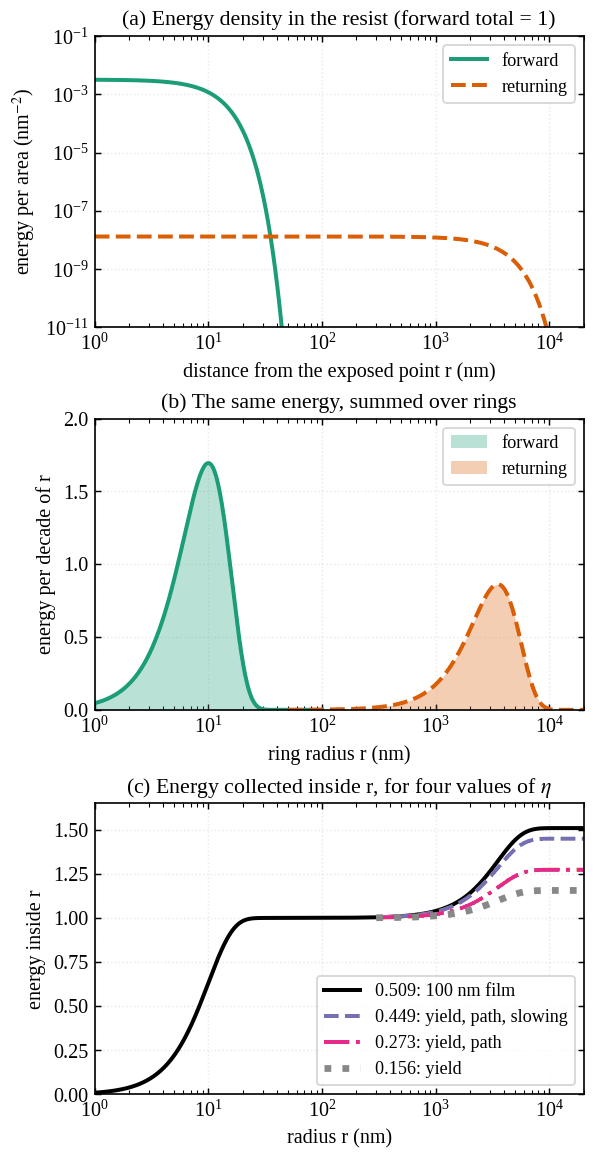

How much energy does one returning electron leave in the resist, compared with one incident electron? The curves model 30 keV electrons entering 100 nm of PMMA on silicon, with two Gaussians whose returning part comes from simulated electron paths.

**Density (a).** At the left edge, count the decades between the curves. That is how thinly the returning energy is spread.

**Energy (b).** Weighting by ring area closes most of that gap. Two Gaussians have the same shape on a logarithmic radius axis, so their peak heights compare total energies:

$$\eta \approx \frac{0.86\pm0.02}{1.70\pm0.02} \approx 0.51\pm0.01$$

**Electrons (c).** The grey dotted curve credits each returning electron with only an incident electron's deposit. Its rise above 1 is therefore the number returning per incident electron, $b \approx 0.16\pm0.01$. Hence

$$\frac{\eta}{b} \approx \frac{0.51}{0.16} \approx 3.2\pm0.2,$$

where the error covers reading only.

The plateaus between grey and black show where this factor comes from. Measure each from 1 and divide neighbours: the oblique path (grey to magenta) and the slowing (magenta to violet) multiply the deposit by similar factors, although the second gap is visibly wider. The slowing acts on a deposit that the longer path has already enlarged.